# Mean stress in an embedded aluminium line: response to five changes

## Setting and conventions

- An infinitely long elliptical line lies along $z$ in an infinite dielectric. The semi-axes are $a$ along $x$ (half width) and $b$ along $y$ (half height), with $r=a/b$. The starting case is $r=1$.
- Line and dielectric are perfectly bonded, linearly elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$. These constants and both expansion coefficients are held fixed during cooling.
- $\Delta T>0$ is the cooling from the stress-free temperature, and $\Delta\alpha=\alpha_{\rm line}-\alpha_{\rm diel}$. Tension is positive. No load acts at infinity.

**Data.** For Al at room temperature, $C_{11}$, $C_{12}$, $C_{44}$ are 106.75, 60.41, 28.34 GPa (compiled values, D. N. Blaschke). The linear expansion at 293 K is 23.1 ppm/K (compiled value, Kaye and Laby Online, NPL). The model dielectric has an assumed expansion of 3 ppm/K. The cooling is 200 K.

## Question

One condition at a time is changed from the starting case. What happens to the mean stress $\sigma_m=(\sigma_x+\sigma_y+\sigma_z)/3$ in the line, and to its von Mises stress $\sigma_v$?

1. The width-to-height ratio becomes 3.
2. The cooling becomes 300 K.
3. The dielectric's expansion becomes an assumed 9 ppm/K.
4. The shear modulus $G$ of both media is multiplied by 1.2, at fixed bulk modulus $\beta$.
5. The line is shortened until it is a sphere.

## The result needed

**Strain.** Measure displacement from the uniformly cooled dielectric. The line then has the free strain $e^*=-\Delta\alpha\,\Delta T$ in every direction. Let $\chi=1$ in the line and $0$ outside. Equilibrium is solved by

$$\mathbf u=\kappa e^*\nabla\varphi,\qquad \nabla^2\varphi=\chi,\qquad \kappa=\frac{1+\nu}{1-\nu}.$$

Inside the line the strain is $\varepsilon_{ij}=\kappa e^* n_{ij}$ with $n_{ij}=\partial_i\partial_j\varphi$. Its trace is $\kappa e^*$, because $n_{xx}+n_{yy}+n_{zz}=\nabla^2\varphi=1$.

**Shape factors.** For a cylinder, $\varphi=\frac{1}{2\pi}\int\ln|\mathbf r-\mathbf r'|\,dA'$. Let $\rho(\theta)$ be the distance from an interior point $(x,y)$ to the boundary in direction $\theta$. Then

$$\partial_x\varphi=-\frac1{2\pi}\int_0^{2\pi}\rho\cos\theta\,d\theta,\qquad \rho=\frac{-B+\sqrt{B^2+A(1-C)}}{A},$$

$$A=\frac{\cos^2\theta}{a^2}+\frac{\sin^2\theta}{b^2},\quad B=\frac{x\cos\theta}{a^2}+\frac{y\sin\theta}{b^2},\quad C=\frac{x^2}{a^2}+\frac{y^2}{b^2}.$$

The root term is unchanged by $\theta\to\theta+\pi$ while $\cos\theta$ changes sign, so it integrates to zero. The $y$ term vanishes under $\theta\to-\theta$. What remains is $\partial_x\varphi=n_x x$, with

$$n_x=\left\langle\frac{b^2\cos^2\theta}{D}\right\rangle,\qquad D=b^2\cos^2\theta+a^2\sin^2\theta,$$

where the brackets average over angle. Write $I_c=\langle\cos^2\theta/D\rangle$ and $I_s=\langle\sin^2\theta/D\rangle$. Since $\langle1/D\rangle=1/(ab)$,

$$I_c+I_s=\frac1{ab},\qquad b^2I_c+a^2I_s=1.$$

For $a\ne b$ these give $I_c=1/[b(a+b)]$. For $a=b$, symmetry gives $n_x=n_y=1/2$. Both cases are contained in

$$n_x=\frac{b}{a+b},\qquad n_y=\frac{a}{a+b},\qquad n_z=0.$$

**Stress.** Hooke's law acts on the elastic strain $\varepsilon_{ij}-e^*\delta_{ij}$:

$$\sigma_i=\frac{E\nu}{(1+\nu)(1-2\nu)}(\kappa-3)e^*+\frac{E}{1+\nu}(\kappa n_i-1)e^*
=\frac{E\,\Delta\alpha\,\Delta T}{1-\nu}(1-n_i).$$

With $S=E\,\Delta\alpha\,\Delta T/(1-\nu)$,

$$\sigma_x=\frac{r}{1+r}S,\qquad \sigma_y=\frac{1}{1+r}S,\qquad \sigma_z=S,$$

$$\boxed{\sigma_m=\frac{2E\,\Delta\alpha\,\Delta T}{3(1-\nu)}}\qquad \sigma_v=S\sqrt{1-\frac{3r}{(1+r)^2}}.$$

The ratio $r$ has cancelled from $\sigma_m$. The cause is the fixed trace of $n_{ij}$: shape redistributes the strain among directions but leaves the volume strain alone.

**Check at $r=1$.** Outside a circular line of radius $R_0$, $u_r=\kappa e^*R_0^2/(2s)$ at distance $s$ from the axis. The radial stress at $s=R_0$ is $-G\kappa e^*=S/2$, which equals $\sigma_x$ inside.

## Prediction by reasoning

1. **Wider line.** $n_x$ falls and $n_y$ rises by the same amount. So $\sigma_x$ gains what $\sigma_y$ loses, and $\sigma_z$ stays. Mean stress: no change. The transverse stresses are now unequal, so $\sigma_v$ rises.
2. **More cooling.** The misfit strain grows in proportion to $\Delta T$. All stresses rise by the factor $\Delta T_{\rm new}/\Delta T$.
3. **Dielectric that shrinks more.** It follows the line's contraction more closely, so the misfit falls. All stresses fall by the factor $\Delta\alpha_{\rm new}/\Delta\alpha$.
4. **Stiffer in shear.** In terms of $\beta$ and $G$, $\kappa=9\beta/(3\beta+4G)$. A larger $G$ lowers $\kappa$: the surroundings let the line contract less. With $\sigma_m=\beta(\kappa-3)e^*$,
$$\sigma_m=\frac{12\beta G}{3\beta+4G}\,\Delta\alpha\,\Delta T.$$
The tension rises, but by a smaller factor than $G$, since $G$ also stands in the denominator.
5. **Sphere.** The trace of $n_{ij}$ is still 1, and symmetry makes each factor $1/3$. Mean stress: no change. The axial stress falls from $S$ to $2S/3$, the transverse ones rise from $S/2$ to $2S/3$, and $\sigma_v$ vanishes.

## Calculation

The model takes Voigt averages of the cubic constants:

$$\beta=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,$$

$$E=\frac{9\beta G}{3\beta+G},\qquad \nu=\frac{3\beta-2G}{2(3\beta+G)}.$$

They give $\beta$ = 75.9 GPa, $G$ = 26.3 GPa, $E$ = 70.7 GPa and $\nu$ = 0.345. The starting case has $S$ = 433 MPa.

Stresses of the model line in MPa:

| Case | $\sigma_x$ | $\sigma_y$ | $\sigma_z$ | $\sigma_m$ | $\sigma_v$ |
|---|---|---|---|---|---|
| Start, $r=1$ | 217 | 217 | 433 | 289 | 217 |
| 1. Wider line | 325 | 108 | 433 | 289 | 287 |
| 2. More cooling | 325 | 325 | 650 | 433 | 325 |
| 3. Larger dielectric expansion | 152 | 152 | 304 | 203 | 152 |
| 4. Larger $G$ | 245 | 245 | 489 | 326 | 245 |
| 5. Sphere | 289 | 289 | 289 | 289 | 0 |

Changes of the mean stress:

- **Cases 1 and 5:** zero, as predicted. In case 1 the von Mises stress rises by 32.3 percent.
- **Case 2:** a rise of 50 percent, equal to the relative rise of $\Delta T$.
- **Case 3:** a fall of 29.9 percent, equal to the relative fall of $\Delta\alpha$.
- **Case 4:** a rise of 12.9 percent for a rise of 20 percent in $G$.

Under the stated premises, a change of aspect ratio therefore alters the stress differences in the line and leaves its mean tension fixed. The mean tension responds to the misfit strain and to the elastic constants.

Stress in the line, as the mean stress $\sigma_m$ and the von Mises stress $\sigma_v$, is plotted against the width-to-height ratio $r$ for a cooling of 200 K and a dielectric expansion of 3 ppm/K, with the elastic constants of the starting case. The mean stress stays at 289 MPa for every $r$. The von Mises stress is lowest at $r=1$, where it is 217 MPa, and rises equally whether the line is made wider or taller by the same ratio.

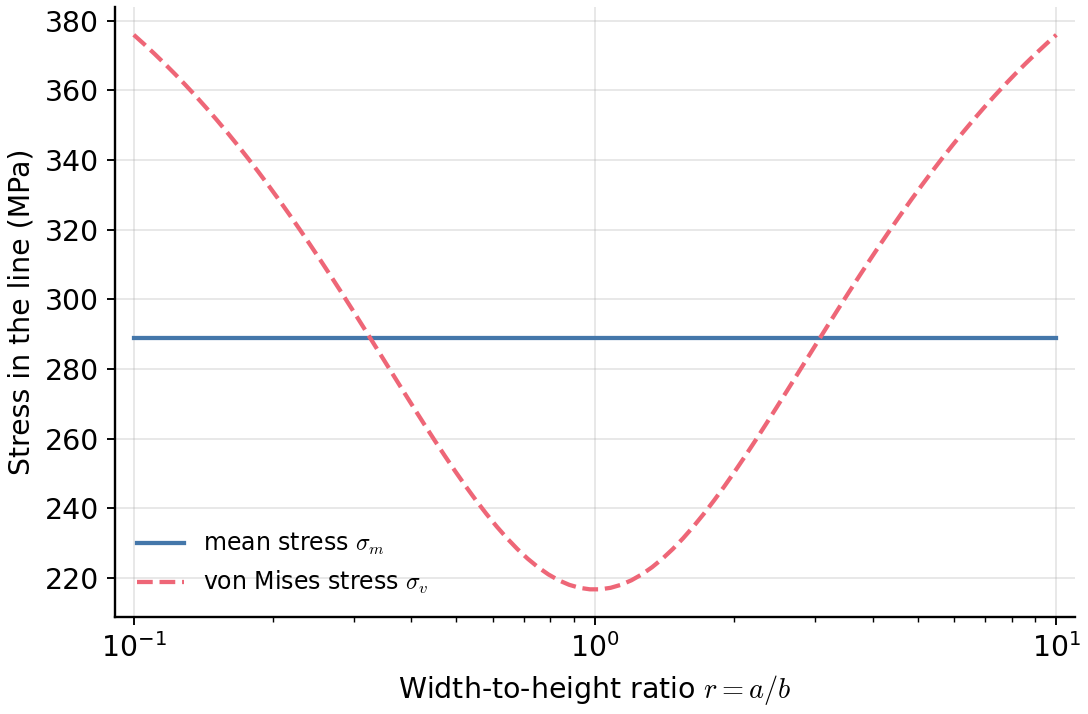

